# Turnover waiting times and the randomness parameter

## The system and the claim

An aluminium single-electron transistor has a small metal island joined by tunnel junctions to a source and a drain. The model takes all three in the normal state and admits two charge states of the island: 0 (empty) and 1 (one excess electron). Three tunnelling events connect them:

- source to island, rate $a$;
- island back to source, rate $b$;
- island to drain, rate $k$.

Tunnelling from drain to island is set to zero. A **turnover** is the arrival of an electron at the drain. It leaves the island in state 0, so the process starts afresh after each one. Catalytic turnover has the same form: binding at rate $a=k_1c$, release at $b=k_{-1}$, reaction at $k=k_2$.

Let $\tau$ be the waiting time between successive turnovers, with mean $\mu$ and variance $\sigma^2$, and let $n_t$ be the number of turnovers in time $t$. Define

$$r=\frac{\sigma^2}{\mu^2},\qquad F=\lim_{t\to\infty}\frac{\operatorname{var}(n_t)}{\langle n_t\rangle}.$$

Here $r$ is the randomness parameter and $F$ the long-time Fano factor. Four statements are to be derived.

1. For $N$ sequential irreversible steps with rates $k_i$, $\;r=\sum_i k_i^{-2}\big/\big(\sum_i k_i^{-1}\big)^2$.
2. With release, $\;r=1-\dfrac{2ak}{(a+b+k)^2}=1-\dfrac{2k_1c\,k_2}{(k_1c+k_{-1}+k_2)^2}$.
3. For renewal turnover, $F=r$.
4. For any Markov scheme with $N$ internal states that returns to one fixed state after each turnover, $r\ge 1/N$.

The general scheme has internal states $0,\dots,N-1$, with 0 the state after a turnover. Internal jumps $i\to j$ have rate $w_{ij}$, and completion from $i$ has rate $w_{i*}$. Each state can be reached from 0, and completion can be reached from each state. All rates are constant in time.

> **Predict.** With $b=0$ and $a=k$, is the electron stream more or less regular than a Poisson stream, for which $r=1$?

Statement 1 with two equal rates gives $r=1/2$: more regular. Adding a second, independent wait with the same rate doubles $\sigma^2$ and quadruples $\mu^2$, so $r$ falls from 1 to $1/2$.

## Route A: follow one waiting time

### A1. Mean and variance from the first jump

Let $h_i$ and $v_i$ be the mean and variance of the time to completion from state $i$, with $h_*=v_*=0$. The total exit rate is $w_i=\sum_j w_{ij}+w_{i*}$. The stay in $i$ is exponential, with mean $1/w_i$ and variance $1/w_i^2$. The next state is $j$ with probability $p_{ij}=w_{ij}/w_i$, independently of the length of the stay; $j$ may be the completion point $*$. Hence

$$h_i=\frac1{w_i}+\bar h_i,\qquad \bar h_i=\sum_j p_{ij}h_j .$$

> **Predict.** Three sources of scatter feed $v_i$. Two are the stay in $i$ and the scatter after the jump. What is the third?

It is the choice of destination, because different destinations can have different remaining means. The law of total variance gives

$$v_i=\frac1{w_i^2}+\sum_j p_{ij}(h_j-\bar h_i)^2+\sum_j p_{ij}v_j .$$

Since $1/w_i=h_i-\bar h_i$, the first two terms combine:

$$(h_i-\bar h_i)^2+\sum_j p_{ij}(h_j-\bar h_i)^2=\sum_j p_{ij}(h_i-h_j)^2 .$$

The cross term vanishes because $\sum_j p_{ij}(h_j-\bar h_i)=0$. Therefore

$$v_i=\sum_j p_{ij}\left[(h_i-h_j)^2+v_j\right].$$

Insert this equation into itself repeatedly. The remainder tends to zero because the finite scheme completes with probability one. The result is the **jump-sum identity**

$$\sigma^2=v_0=\Big\langle\sum_{\text{jumps}}(\Delta h)^2\Big\rangle ,$$

where the sum runs over all jumps of one turnover, including the last, and $\Delta h$ is the change of $h$ in a jump.

### A2. Sequential steps

> **Predict.** In an irreversible chain, by how much does $h$ drop at step $i$?

It drops by the mean stay, $1/k_i$. Each step occurs once per turnover, so

$$\mu=\sum_i\frac1{k_i},\qquad \sigma^2=\sum_i\frac1{k_i^2},$$

and division by $\mu^2$ gives statement 1.

### A3. Back-tunnelling to the source

The means obey $h_0=1/a+h_1$ and $h_1=1/(b+k)+b\,h_0/(b+k)$. Their solution is

$$h_0=\mu=\frac{a+b+k}{ak},\qquad h_1=\frac{a+b}{ak}.$$

Let $m$ be the number of returns to the source during one turnover. From state 1 a return has probability $b/(b+k)$, so $m$ is geometric with $\langle m\rangle=b/k$.

> **Predict.** How many jumps have $|\Delta h|=1/a$?

There are $m+1$ fillings and $m$ returns, hence $2m+1$ such jumps. The final jump has $|\Delta h|=h_1$. The identity gives

$$\sigma^2=\frac{1+2b/k}{a^2}+\frac{(a+b)^2}{a^2k^2}
=\frac{k^2+2bk+(a+b)^2}{a^2k^2}
=\frac{(a+b+k)^2-2ak}{a^2k^2}.$$

Division by $\mu^2=(a+b+k)^2/(ak)^2$ gives statement 2.

### A4. The lower bound

Take any path from state 0 to completion. Whenever it visits a state twice, cut out the stretch between the two visits, and repeat until no state recurs. The path that remains visits at most $N$ internal states, so it has $M\le N$ jumps.

> **Predict.** What does the cutting do to the net change of $h$, and to the sum of squares?

Each removed stretch begins and ends at the same $h$, so the net drop remains $h_0=\mu$. The removed squares are non-negative, so the sum of squares cannot grow. The Cauchy–Schwarz inequality on the remaining path gives

$$\sum_{\text{jumps}}(\Delta h)^2\ \ge\ \frac{\mu^2}{M}\ \ge\ \frac{\mu^2}{N}.$$

This holds for each path, hence for the average: $\sigma^2\ge\mu^2/N$, which is statement 4. By statement 1, a chain of $N$ equal rates attains the bound.

### A5. From waiting times to counts

Start the clock just after a turnover. Let $\varphi(s)=\langle e^{-s\tau}\rangle$. The event $n_t\ge j$ means that $j$ independent waiting times fit into $t$, so the Laplace transform of its probability is $\varphi^j/s$. From

$$\langle n_t\rangle=\sum_{j\ge1}P(n_t\ge j),\qquad \langle n_t(n_t-1)\rangle=2\sum_{j\ge1}(j-1)P(n_t\ge j)$$

the two transforms are

$$\frac1s\,\frac{\varphi}{1-\varphi},\qquad \frac2s\left(\frac{\varphi}{1-\varphi}\right)^2 .$$

For a finite Markov scheme $\varphi$ is rational and $\tau$ has a continuous density. Then $|\varphi(s)|<1$ for $\operatorname{Re}s\ge0$, $s\ne0$, so all poles of the transforms other than $s=0$ have negative real part. Their contributions decay, and the pole at $s=0$ fixes the long-time growth.

Insert $\varphi=1-\mu s+\tfrac12(\sigma^2+\mu^2)s^2+\dots$:

$$\frac{\varphi}{1-\varphi}=\frac1{\mu s}+\frac{r-1}{2}+O(s).$$

Inversion gives, up to decaying terms in the first line and bounded terms in the second,

$$\langle n_t\rangle=\frac t\mu+\frac{r-1}2,$$
$$\langle n_t(n_t-1)\rangle=\frac{t^2}{\mu^2}+2(r-1)\frac t\mu .$$

> **Predict.** The variance is $\langle n_t(n_t-1)\rangle+\langle n_t\rangle-\langle n_t\rangle^2$. What multiplies $t/\mu$?

The $t^2$ terms cancel. The coefficient of $t/\mu$ is $2(r-1)+1-(r-1)=r$. Hence $F=r$, which is statement 3 and completes Route A.

## Route B: follow the counter

This route begins with the joint probability of state and count. It uses none of the results of Route A.

### B1. The growth rate of the generating function

Let $P_i(n,t)$ be the probability of state $i$ with $n$ turnovers counted, and set $g_i=\sum_n z^nP_i(n,t)$ with $z=e^x$. Write $g$ as a column. Then

$$\dot g=L(z)\,g,\qquad L(z)=D+z\,\mathbf u\,\mathbf w .$$

The matrix $D$ has entries $D_{ji}=w_{ij}$ for $j\neq i$ and $D_{ii}=-w_i$. The row $\mathbf w$ contains the completion rates $w_{i*}$. The column $\mathbf u$ has a 1 at state 0 and zeros elsewhere.

For real $x$, $L(z)$ has non-negative off-diagonal entries and is irreducible. By the Perron–Frobenius theorem it has a simple real eigenvalue $\lambda(x)$ that exceeds the real parts of all others. Probability conservation gives $\lambda(0)=0$. At long times

$$\ln\langle e^{xn_t}\rangle=\lambda(x)\,t+O(1).$$

> **Predict.** Which derivatives of $\lambda$ give $F$?

The first two derivatives at $x=0$ give the growth rates of mean and variance, so $F=\lambda''(0)/\lambda'(0)$.

### B2. Sequential steps

For the cycle of $N$ irreversible steps, the determinant condition $\det(\lambda-L(z))=0$ reads

$$\prod_i(\lambda+k_i)=z\prod_i k_i
\quad\Longrightarrow\quad
\sum_i\ln\!\left(1+\frac{\lambda}{k_i}\right)=x .$$

Differentiate twice and set $x=\lambda=0$:

$$\lambda'\sum_i\frac1{k_i}=1,\qquad
\lambda''\sum_i\frac1{k_i}=\lambda'^2\sum_i\frac1{k_i^2}.$$

Division gives $F=\sum_i k_i^{-2}/(\sum_i k_i^{-1})^2$.

### B3. Back-tunnelling to the source

For the transistor,

$$L(z)=\begin{pmatrix}-a&b+zk\\ a&-(b+k)\end{pmatrix},$$

$$\lambda^2+(a+b+k)\lambda+ak(1-z)=0 .$$

> **Predict.** Why does $z$ multiply $k$ but not $b$, although both events empty the island?

The counter advances at the drain, while a return to the source leaves it unchanged. With $S=a+b+k$, two differentiations at $x=0$ give

$$S\lambda'=ak,\qquad S\lambda''+2\lambda'^2=ak .$$

Thus $\lambda'=ak/S$ and

$$F=\frac{\lambda''}{\lambda'}=1-\frac{2\lambda'^2}{ak}=1-\frac{2ak}{S^2}.$$

### B4. From counts back to waiting times

The density of $\tau$ is $\mathbf w\,e^{Dt}\mathbf u$, so $\varphi(s)=\mathbf w(s-D)^{-1}\mathbf u$. The matrix determinant lemma gives

$$\det\big(\lambda-L(z)\big)=\det(\lambda-D)\,\big[1-z\,\varphi(\lambda)\big].$$

All eigenvalues of $D$ have negative real part, because completion can be reached from each state. Near $\lambda=0$ the first factor is therefore non-zero, and the eigenvalue obeys $z\varphi(\lambda)=1$.

> **Predict.** Take the logarithm. Which expansion of $\ln\varphi$ is needed?

The cumulant expansion, $\ln\varphi(\lambda)=-\mu\lambda+\tfrac12\sigma^2\lambda^2+\dots$, gives

$$x=\mu\lambda-\tfrac12\sigma^2\lambda^2+\dots,\qquad
\lambda=\frac x\mu+\frac{\sigma^2}{2\mu^3}x^2+\dots$$

Hence $\lambda'(0)=1/\mu$, $\lambda''(0)=\sigma^2/\mu^3$ and $F=\sigma^2/\mu^2=r$. This is statement 3, and it turns the results of B2 and B3 into statements 1 and 2.

### B5. The lower bound from a change of rates

Let $\pi_i$ be the stationary probabilities. Regard each kind of jump $\ell$, with rate $w_\ell$ from state $i(\ell)$, as a directed edge; a completion is an edge that ends at state 0. Its stationary flux is $q_\ell=\pi_{i(\ell)}w_\ell$. Let $J$ be the total flux of completions.

Inflow equals outflow at each state, so the fluxes decompose into simple cycles with positive weights: find a cycle, subtract its smallest flux from all its edges, and repeat. A simple cycle has at most $N$ edges.

> **Predict.** How many completions can one simple cycle contain?

At most one, since each completion ends at state 0 and the cycle visits that state at most once. Let $f_\ell$ be the part of $q_\ell$ carried by cycles that contain a completion. These cycles have total weight $J$, so $\sum_\ell f_\ell\le NJ$.

Now change the rates to $w_\ell(1+\epsilon\alpha_\ell)$ with $\alpha_\ell=f_\ell/q_\ell$, so that $0\le\alpha_\ell\le1$. The added fluxes $\epsilon f_\ell$ balance at each state, so $\pi$ remains stationary. On completions $\alpha_\ell=1$. Starting from $\pi$, the mean count is therefore $\langle n_t\rangle_\epsilon=Jt(1+\epsilon)$.

The derivative of the logarithm of the path probability at $\epsilon=0$ is

$$Y=\sum_\ell\alpha_\ell\left(n_\ell-w_\ell T_{i(\ell)}\right),$$

where $n_\ell$ counts jumps of kind $\ell$ and $T_i$ is the time spent in $i$. Its increments have zero mean given the past, so $\langle Y\rangle=0$ and

$$\langle Y^2\rangle=t\sum_\ell q_\ell\alpha_\ell^2\le t\sum_\ell f_\ell\le NJt .$$

Differentiation of the mean count gives $\langle n_tY\rangle=Jt$. By the Cauchy–Schwarz inequality,

$$\operatorname{var}(n_t)\ \ge\ \frac{(Jt)^2}{\langle Y^2\rangle}\ \ge\ \frac{Jt}{N}.$$

Division by $\langle n_t\rangle=Jt$ and $t\to\infty$ give $F\ge1/N$. With $F=r$ this is statement 4, and Route B is complete.

> **Predict.** For the transistor, does keeping $\sum_\ell q_\ell\alpha_\ell^2$ instead of $NJ$ sharpen the bound?

The three edges have $\alpha=k/(b+k)$ for filling, 0 for return and 1 for completion. The sum is $J[1+k/(b+k)]$, so

$$r\ge\frac{b+k}{b+2k},$$

which exceeds $1/2$ when $b>0$.

## Numbers for a model transistor

For normal metals with electrons in equilibrium, constant tunnel resistance $R$ well above $h/e^2$ and released energy $E$, the orthodox tunnelling rate is

$$\gamma(E)=\frac{E}{e^2R\,[1-\exp(-E/k_BT)]},\qquad \gamma(-E)=\gamma(E)\,e^{-E/k_BT}.$$

Take $T=$ 0.1 K. An electron releases 0.01 meV on entering from the source and 0.19 meV on leaving to the drain. The assumed tunnel resistances are 10⁶ Ω at the source and 5 × 10⁶ Ω at the drain. The results below belong to this model.

| Quantity | Value |
|---|---|
| filling rate $a$ | 9.09 × 10⁷ s⁻¹ |
| return rate $b$ | 2.85 × 10⁷ s⁻¹ |
| drain rate $k$ | 2.37 × 10⁸ s⁻¹ |
| mean waiting time $\mu$ | 16.5 ns |
| randomness $r$ | 0.661 |
| $r$ with $b$ set to zero | 0.599 |

> **Predict.** Why does back-tunnelling raise $r$ at fixed $a$ and $k$?

It increases $(a+b+k)^2$ and leaves $2ak$ unchanged, so the amount subtracted from 1 shrinks.

During 0.001 s the leading long-time terms give a mean count $t/\mu=$ 6.05 × 10⁴ and a standard deviation $\sqrt{rt/\mu}=$ 200.

> **Predict.** The source resistance can be varied at fixed energies, temperature and drain rate. Which value makes the stream most regular?

Both $a$ and $b$ scale as the inverse of that resistance, so $b=\rho a$ with fixed $\rho=e^{-E/k_BT}$, where $E$ is the energy released on entry. The quantity to maximise is $ak/[a(1+\rho)+k]^2$. Its derivative with respect to $a$ vanishes at $a(1+\rho)=k$, that is, at $a+b=k$. Then

$$r_{\min}=1-\frac{1}{2(1+\rho)},$$

which is 0.619 here.

The randomness with back-tunnelling has its minimum at a source resistance of 5.03 × 10⁵ Ω and rises on either side. The plot shows $r$ against this resistance, with and without the return rate $b$, at $T=$ 0.1 K, released energies of 0.01 meV on entry and 0.19 meV on exit, and a drain resistance of 5 × 10⁶ Ω. Only the curve with $b=0$ touches the bound $1/2$, and the two curves approach each other at large resistance, where both $a$ and $b$ are small compared with $k$.

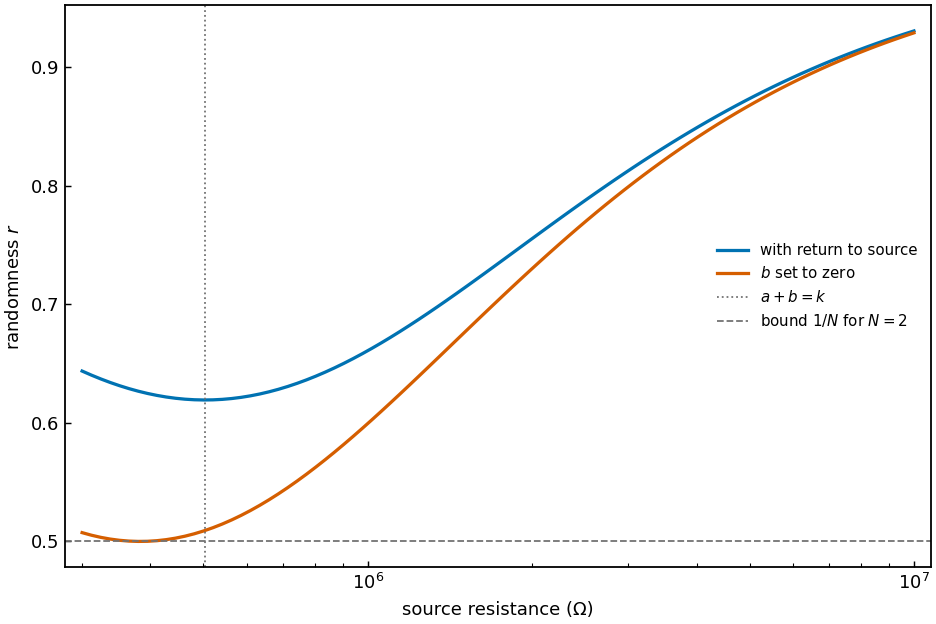

> **Predict.** A register responds to each 4th drain event. What is its randomness?

The wait for $m$ events is a sum of $m$ independent waits, with mean $m\mu$ and variance $m\sigma^2$. Its randomness is $r/m$, here 0.165. Charge state and register position together form $2m$ internal states, so the bound is $1/(2m)$. For $b=0$ the scheme is a chain of $2m$ sequential steps, and equal rates attain that bound.

## What each route assumes

**Both routes** assume constant rates, a finite set of internal states, completion reachable from each of them, and a return to one fixed state after each turnover. The transistor model has two charge states and, as a further simplification, no tunnelling from drain to island.

**Route A** uses exponential stays and independent choices of destination in the jump-sum identity. Its step from $r$ to $F$ uses independent, identically distributed waiting times with finite variance, and a rational $\varphi$ to control the long-time limit. The clock starts just after a turnover.

**Route B** uses an irreducible generator, so that one simple eigenvalue governs long times. The fixed return state enters twice: it gives the factor $1-z\varphi(\lambda)$ that identifies $F$ with $r$, and it limits each simple cycle to one completion. The inequality for $\operatorname{var}(n_t)$ assumes a stationary start and then holds for each $t>0$. The long-time ratio $F$ does not depend on the start, because the initial distribution enters $\ln\langle e^{xn_t}\rangle$ through the bounded term.